\section*{Mixed-reference spin flip: reference density and spin purity of the response space}

\subsection*{Premises and conventions}

The electrons occupy a finite orthonormal set of spatial orbitals $\varphi_p$, the same for the spins $\alpha$ and $\beta$. The set consists of closed orbitals (class C), two open orbitals $1$ and $2$ (class O) and virtual orbitals (class V). The Hamiltonian contains no spin operators. Spin is measured in units of $\hbar$, with $S_+=\sum_r a^\dagger_{r\alpha}a_{r\beta}$ and $S_-=S_+^\dagger$.

A determinant is written as the ordered list of its creation operators. A bar marks spin $\beta$, and the doubly filled class C, a singlet, is left out of the list. The reference triplet has the components
\begin{equation}
T_{+1}=|1\,2|,\qquad T_0=\frac{|\bar 1\,2|+|1\,\bar 2|}{\sqrt2},\qquad T_{-1}=|\bar 1\,\bar 2|,
\end{equation}
which obey $S_\pm T_M=\sqrt{2-M(M\pm1)}\;T_{M\pm1}$.

The \emph{mixed reference} is the ensemble of $T_{+1}$ and $T_{-1}$ with equal weights. One-particle density matrices, $\gamma_{p\sigma,q\sigma'}=\langle a^\dagger_{q\sigma'}a_{p\sigma}\rangle$, are written as (orbital matrix)$\,\otimes\,$(spin matrix). The projectors on class C and on the two open orbitals are $\Pi_C$, $\Pi_1$ and $\Pi_2$, and $\Pi_O=\Pi_1+\Pi_2$.

The \emph{response space} is the span of the $M=0$ determinants reached from either member of the ensemble by one spin flip,
\begin{equation}\label{eq:flips}
A_{pq}=a^\dagger_{p\beta}a_{q\alpha}T_{+1},\qquad
B_{pq}=a^\dagger_{p\alpha}a_{q\beta}T_{-1}.
\end{equation}
These vectors are nonzero when $q$ lies in C or O and $p$ lies in O or V. A pair is named by the class of $q$ followed by that of $p$, which gives the classes OO, CO, OV and CV. With the phases of \eqref{eq:flips}, define
\begin{equation}\label{eq:comb}
X^\pm_{pq}=\frac{A_{pq}\pm B_{pq}}{\sqrt2}.
\end{equation}
The $X^+_{pq}$ span the \emph{plus sector} and the $X^-_{pq}$ the \emph{minus sector}.

\subsection*{Statement}

\textbf{1. Reference density.} The density matrix of the mixed reference,
\begin{equation}\label{eq:gamma}
\gamma^{\mathrm{MR}}=\Pi_C\otimes 1+\tfrac12\,\Pi_O\otimes 1,
\end{equation}
is not idempotent. It has the same $\alpha\alpha$ and $\beta\beta$ blocks as the idempotent matrix
\begin{equation}\label{eq:P}
P=\Pi_C\otimes1+\Pi_1\otimes s_1s_1^\dagger+\Pi_2\otimes s_2s_2^\dagger,
\end{equation}
whose open-shell spinors are
\begin{equation}
s_1=\frac{(1+i)\alpha+(1-i)\beta}{2},\qquad
s_2=\frac{(1-i)\alpha+(1+i)\beta}{2}.
\end{equation}

\textbf{2. Spin purity.} Every nonzero $X^+_{pq}$ is a pure triplet. In the classes OO, CO and OV, every $X^-_{pq}$ is a pure singlet. In the class CV,
\begin{equation}\label{eq:cv}
X^-_{pq}=\sqrt{\tfrac23}\;\Theta_0+\sqrt{\tfrac13}\;\Theta_2,
\end{equation}
where $\Theta_0$ is a normalised singlet and $\Theta_2$ a normalised quintet.

\textbf{3. Response states.} The Hamiltonian does not couple the two sectors. A normalised state of the minus sector with total CV weight $w$ has no triplet component, has quintet weight $w/3$, and has
\begin{equation}\label{eq:s2}
\langle S^2\rangle=2w.
\end{equation}

\subsection*{Proof of statement 1}

The density matrix of a determinant is the projector on its occupied spin orbitals. For $T_{+1}$ it is $\Pi_C\otimes1+\Pi_O\otimes\alpha\alpha^\dagger$, and for $T_{-1}$ it is $\Pi_C\otimes1+\Pi_O\otimes\beta\beta^\dagger$. Their mean is \eqref{eq:gamma}, because $\alpha\alpha^\dagger+\beta\beta^\dagger=1$. Since $\Pi_C\Pi_O=0$,
\begin{equation}
\gamma^{\mathrm{MR}}-(\gamma^{\mathrm{MR}})^2=\tfrac14\,\Pi_O\otimes1\neq0 .
\end{equation}

The spinors are normalised, since $|1\pm i|^2=2$, and orthogonal, since $(1-i)^2+(1+i)^2=0$. In the basis $(\alpha,\beta)$, with the Pauli matrix $\sigma_y$, their projectors are
\begin{equation}
s_1s_1^\dagger=\frac12\begin{pmatrix}1&i\\-i&1\end{pmatrix}=\frac{1-\sigma_y}{2},\qquad
s_2s_2^\dagger=\frac12\begin{pmatrix}1&-i\\i&1\end{pmatrix}=\frac{1+\sigma_y}{2}.
\end{equation}
The three terms of \eqref{eq:P} are projectors on mutually orthogonal subspaces, so $P^2=P$. Inserting the spin projectors gives
\begin{equation}\label{eq:diff}
P=\gamma^{\mathrm{MR}}+\tfrac12\,(\Pi_2-\Pi_1)\otimes\sigma_y .
\end{equation}
The diagonal of $\sigma_y$ vanishes, so the spin-diagonal blocks of $P$ and $\gamma^{\mathrm{MR}}$ coincide. This proves statement 1.

Both matrices therefore give the spin densities
\begin{equation}
n_\alpha=n_\beta=\sum_{c\in\mathrm C}|\varphi_c|^2+\tfrac12\left(|\varphi_1|^2+|\varphi_2|^2\right),
\end{equation}
and any functional of the spin-diagonal blocks takes the same value on both. They differ in the off-diagonal blocks: by \eqref{eq:diff}, $P$ carries the transverse spin polarisation $\operatorname{tr}[\sigma_yP(\mathbf r,\mathbf r)]=|\varphi_2|^2-|\varphi_1|^2$, whereas the mixture carries none. No unitary transformation connects them, because $\gamma^{\mathrm{MR}}$ has the eigenvalue $1/2$ and $P$ does not.

\subsection*{Proof of statement 2}

\paragraph{The flips are components of a vector operator.} For a fixed pair $p,q$ define
\begin{equation}
\tau_{+1}=-a^\dagger_{p\alpha}a_{q\beta},\qquad
\tau_0=\frac{a^\dagger_{p\alpha}a_{q\alpha}-a^\dagger_{p\beta}a_{q\beta}}{\sqrt2},\qquad
\tau_{-1}=a^\dagger_{p\beta}a_{q\alpha}.
\end{equation}
The rule $[a^\dagger_ia_j,a^\dagger_ka_l]=\delta_{jk}a^\dagger_ia_l-\delta_{il}a^\dagger_ka_j$ for spin orbitals gives
\begin{equation}
[S_z,\tau_m]=m\,\tau_m,\qquad [S_\pm,\tau_m]=\sqrt{2-m(m\pm1)}\;\tau_{m\pm1}.
\end{equation}
Any spin component $S_k$ acts on a product as $S_k\tau_mT_M=[S_k,\tau_m]T_M+\tau_mS_kT_M$. The nine vectors $\tau_mT_M$ thus transform like the product states of two spins $1$. A Clebsch--Gordan combination of them with total spin $S$ is either zero or an eigenvector of $S^2$ with eigenvalue $S(S+1)$.

\paragraph{Coupling to $M=0$.} Drop the labels $p,q$. Then $\tau_{-1}T_{+1}=A$ and $\tau_{+1}T_{-1}=-B$; write $Z=\tau_0T_0$. With the Condon--Shortley coefficients, the combinations $\Theta_S=\sum_m\langle1\,m;1\,{-m}|S\,0\rangle\,\tau_mT_{-m}$ are
\begin{equation}\label{eq:theta}
\Theta_0=\frac{A-B-Z}{\sqrt3},\qquad
\Theta_1=-\frac{A+B}{\sqrt2},\qquad
\Theta_2=\frac{A-B+2Z}{\sqrt6}.
\end{equation}
The middle relation gives $X^+$. Eliminating $Z$ between the other two gives $X^-$:
\begin{equation}\label{eq:decomp}
X^+=-\Theta_1,\qquad X^-=\sqrt{\tfrac23}\;\Theta_0+\sqrt{\tfrac13}\;\Theta_2 .
\end{equation}
In every class, therefore, $X^+$ is a triplet or zero, and $X^-$ has no triplet part.

\paragraph{The quintet part.} The quintet vector follows from its $M=2$ partner by two lowering steps, with the factors $2$ and $\sqrt6$:
\begin{equation}
\Theta_2=\frac{S_-^2\,\tau_{+1}T_{+1}}{2\sqrt6},\qquad
\tau_{+1}T_{+1}=-a^\dagger_{p\alpha}a_{q\beta}T_{+1}.
\end{equation}
The last vector is nonzero if and only if, in $T_{+1}$, orbital $q$ holds a $\beta$ electron and orbital $p$ holds no $\alpha$ electron. This requires $q$ in C and $p$ in V. Hence $\Theta_2=0$ in the classes OO, CO and OV, and there $X^-$ is a pure singlet.

\paragraph{Norms in CO, OV and CV.} In these classes at least one open orbital stays singly occupied. Its spin is $\alpha$ in $A$ and $\beta$ in $B$, so $A$ and $B$ are different determinants and $X^\pm$ are orthonormal. Different pairs $p,q$ have different spatial occupations and give orthogonal vectors.

For CV, $\tau_{+1}T_{+1}$ is a normalised determinant, so $\|\Theta_2\|=1$. States of different spin are orthogonal, and \eqref{eq:decomp} gives $1=\tfrac23\|\Theta_0\|^2+\tfrac13$. Thus $\|\Theta_0\|=1$, which proves \eqref{eq:cv}. By \eqref{eq:theta}, the pure singlet $\Theta_0$ contains $Z$. For CV this vector consists of four determinants with opposite spins in the orbitals $1$ and $2$, which lie outside the response space.

\paragraph{The class OO.} Here both references lead to the same four determinants:
\begin{equation}
\begin{aligned}
A_{11}&=B_{22}=|\bar1\,2|, & A_{22}&=B_{11}=|1\,\bar2|,\\
A_{12}&=-B_{12}=|1\,\bar1|, & A_{21}&=-B_{21}=|\bar2\,2|.
\end{aligned}
\end{equation}
The plus combinations are $X^+_{11}=X^+_{22}=T_0$ and $X^+_{12}=X^+_{21}=0$. The minus combinations are the open-shell singlet $X^-_{11}=-X^-_{22}$ and the closed shells $X^-_{12}=\sqrt2A_{12}$ and $X^-_{21}=\sqrt2A_{21}$. An orthonormal basis of the class consists of the triplet $T_0$ and the three singlets $X^-_{11}$, $A_{12}$ and $A_{21}$. This completes the proof of statement 2.

\subsection*{Proof of statement 3}

The plus sector has $S=1$, while the minus sector contains $S=0$ and $S=2$. A spin-free Hamiltonian commutes with $S^2$, so its matrix elements between the sectors vanish.

Expand a normalised state of the minus sector in the orthonormal basis found above, with coefficients $z_{pq}$. By \eqref{eq:cv}, its quintet part is $\sum_{\mathrm{CV}}z_{pq}\Theta_2^{pq}/\sqrt3$. Spin operators conserve the occupation of each spatial orbital, so the $\Theta_2^{pq}$ of different pairs are orthonormal. The quintet weight is then $w/3$ with $w=\sum_{\mathrm{CV}}|z_{pq}|^2$. The remainder is a singlet, so $\langle S^2\rangle=6\,(w/3)=2w$, which proves statement 3.

The spin content of the flips from a single reference follows from $A=(X^++X^-)/\sqrt2$. A CO or OV determinant is half singlet and half triplet, with $\langle S^2\rangle=1$. A CV determinant has singlet, triplet and quintet weights $1/3$, $1/2$ and $1/6$, with $\langle S^2\rangle=2$. For a normalised combination of the $A_{pq}$ whose OO part consists of closed shells, the class weights therefore give
\begin{equation}\label{eq:single}
\langle S^2\rangle=w_{\mathrm{CO}}+w_{\mathrm{OV}}+2w_{\mathrm{CV}}.
\end{equation}

\subsection*{Illustration: the $2A_g$ state in a model of \emph{trans}-butadiene}

\paragraph{Model.} The $\pi$ system is represented by four electrons on a chain of four orthonormal sites $j$, with
\begin{equation}
H=h+U\sum_jn_{j\alpha}n_{j\beta}.
\end{equation}
The one-electron part $h$ has zero site energies, the hopping element $-t_d$ on the two outer bonds and $-t_s$ on the central bond. The assumed parameters are $t_d=2.6$~eV, $t_s=2.2$~eV and $U=5$~eV, and all values below are those of this model. Its states are obtained by diagonalising $H$ in the response space.

\paragraph{Orbitals.} There is one closed orbital $c$ and one virtual orbital $v$. The site amplitudes are taken as
\begin{equation}
\begin{aligned}
\varphi_c&=(x,y,y,x), & \varphi_1&=(y,x,-x,-y),\\
\varphi_2&=(y,-x,-x,y), & \varphi_v&=(x,-y,y,-x),
\end{aligned}
\end{equation}
with $x=\tfrac12\sqrt{1-\kappa}$, $y=\tfrac12\sqrt{1+\kappa}$ and $0<\kappa<1$. With $\lambda=\sqrt{1-\kappa^2}$, the nonzero elements of the symmetric matrix $h$ are
\begin{equation}
\begin{aligned}
h_{cc}=-h_{vv}&=-t_d\lambda-\tfrac12t_s(1+\kappa),\\
h_{11}=-h_{22}&=-t_d\lambda+\tfrac12t_s(1-\kappa),\\
h_{c2}=-h_{1v}&=\tfrac12t_s\lambda-t_d\kappa .
\end{aligned}
\end{equation}
The site sums of four amplitudes, multiplied by $U$, reduce up to sign to
\begin{equation}
\begin{aligned}
J&=2U(x^4+y^4)=\tfrac14U(1+\kappa^2),\\
Q&=4Ux^2y^2=\tfrac14U\lambda^2,\\
L&=2Uxy(y^2-x^2)=\tfrac14U\kappa\lambda .
\end{aligned}
\end{equation}
The parameter $\kappa$ is chosen to minimise the triplet energy $E_T=2h_{cc}+J+2Q$. This function is convex for $U<4t_d$, and its minimum is the root of
\begin{equation}
\frac{dE_T}{d\kappa}=\frac{2t_d\kappa}{\lambda}-t_s-\frac{U\kappa}{2}=0 .
\end{equation}
The condition is equivalent to $h_{c2}=-L$ and gives $\kappa=0.573$. Then $J=1.66$~eV, $Q=0.840$~eV, $L=0.587$~eV, and $R\equiv-(h_{cc}+h_{11})=2t_d\lambda+t_s\kappa=5.52$~eV.

\paragraph{Basis.} In the point group $C_{2h}$, a four-electron $\pi$ state belongs to $A_g$ if it is even under reversal of the chain. The orbitals $c$ and $2$ are even and the orbitals $1$ and $v$ are odd. The triplet is therefore odd, and the $A_g$ flips connect orbitals of opposite parity. With $|pq;rs\rangle=a^\dagger_{p\alpha}a^\dagger_{q\alpha}a^\dagger_{r\beta}a^\dagger_{s\beta}|0\rangle$, the $A_g$ basis of the minus sector is
\begin{equation}
\begin{aligned}
Y_1&=A_{12}=-|c1;c1\rangle,\\
Y_2&=A_{21}=|c2;c2\rangle,\\
Y_3&=X^-_{1c}=-(|12;c1\rangle+|c1;12\rangle)/\sqrt2,\\
Y_4&=X^-_{v2}=-(|c1;cv\rangle+|cv;c1\rangle)/\sqrt2,\\
Y_5&=X^-_{vc}=-(|12;cv\rangle+|cv;12\rangle)/\sqrt2 .
\end{aligned}
\end{equation}
Relative to the closed shell $Y_1$, the vectors $Y_3$ (CO) and $Y_4$ (OV) are singly excited, while $Y_2$ (OO) and $Y_5$ (CV) are doubly excited.

\paragraph{Matrix.} For orbital pairs $\mu,\nu$ of equal spin,
\begin{equation}\label{eq:elements}
\langle\mu;\nu|H|\mu';\nu'\rangle=\tilde h_{\mu\mu'}\delta_{\nu\nu'}+\delta_{\mu\mu'}\tilde h_{\nu\nu'}+U\sum_j\tilde n^{\,j}_{\mu\mu'}\tilde n^{\,j}_{\nu\nu'} .
\end{equation}
In the order $(c1,c2,cv,12)$, and with the amplitudes taken at site $j$, the Slater--Condon rules give
\begin{equation}
\tilde h=\begin{pmatrix}-R&0&L&L\\0&-t_s&0&0\\L&0&0&0\\L&0&0&0\end{pmatrix},\qquad
\tilde n^{\,j}=\begin{pmatrix}
\tfrac12&\varphi_1\varphi_2&\varphi_1\varphi_v&-\varphi_c\varphi_2\\
\varphi_1\varphi_2&\tfrac12&\varphi_2\varphi_v&\varphi_c\varphi_1\\
\varphi_1\varphi_v&\varphi_2\varphi_v&2\varphi_c^2&0\\
-\varphi_c\varphi_2&\varphi_c\varphi_1&0&2\varphi_1^2
\end{pmatrix}.
\end{equation}
Inserting these in \eqref{eq:elements} and summing over the sites yields, in the basis $Y_1,\dots,Y_5$,
\begin{equation}\label{eq:H}
\mathbf H=\begin{pmatrix}
U-2R&-J&\sqrt2L&\sqrt2L&-\sqrt2Q\\
-J&U-2t_s&-\sqrt2L&-\sqrt2L&-\sqrt2Q\\
\sqrt2L&-\sqrt2L&U-R+Q&-Q&3L\\
\sqrt2L&-\sqrt2L&-Q&U-R+Q&3L\\
-\sqrt2Q&-\sqrt2Q&3L&3L&4Q
\end{pmatrix}.
\end{equation}

\paragraph{Result.} The two lowest eigenvectors $\sum_kz_kY_k$ have the following energies and weights, with $\langle S^2\rangle$ from \eqref{eq:s2}.

\begin{center}
\begin{tabular}{lcccccc}
\hline
State & $E$ (eV) & $z_1^2$ & $z_2^2$ & $z_3^2+z_4^2$ & $w=z_5^2$ & $\langle S^2\rangle$\\
\hline
$1A_g$ & $-6.90$ & 0.882 & 0.042 & 0.043 & 0.033 & 0.067\\
$2A_g$ & $-1.70$ & 0.025 & 0.160 & 0.731 & 0.084 & 0.168\\
\hline
\end{tabular}
\end{center}

The $2A_g$ state lies 5.20~eV above $1A_g$, and its two doubly excited configurations together carry the weight 0.244. It has singlet weight 0.972, quintet weight 0.028 and no triplet component.

With $T_{+1}$ as the single reference, the $A_g$ basis is $A_{12}$, $A_{21}$, $A_{1c}$, $A_{v2}$, $A_{vc}$. Equation \eqref{eq:elements} then gives the matrix \eqref{eq:H} with each $\sqrt2$ replaced by $1$ and with $Q$ removed from the third and fourth diagonal elements. By \eqref{eq:single}, its second eigenvector has $\langle S^2\rangle=1.019$. The mixed reference gives the smaller value $\langle S^2\rangle=0.168$, all of which comes from the quintet third of the CV vector $Y_5$.

The on-site repulsion $U$ is varied in the figure, which shows $\langle S^2\rangle$ of the second eigenvector for both references at fixed $t_d=2.6$ eV and $t_s=2.2$ eV, with $\kappa$ minimising $E_T$ at each $U$. For weak repulsion the state consists almost entirely of CO and OV flips, so the single reference gives $\langle S^2\rangle\approx1$, whereas the mixed reference gives a nearly pure singlet. As $U$ grows, the CV vector $Y_5$ mixes in and the mixed-reference value $2w$ rises, but it stays below that of the single reference.

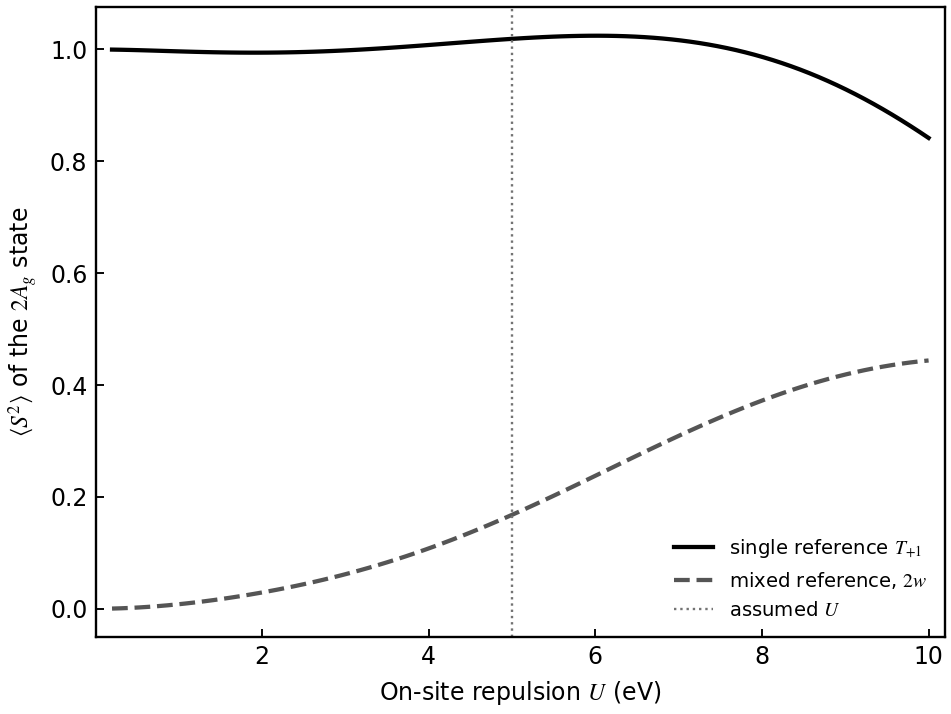

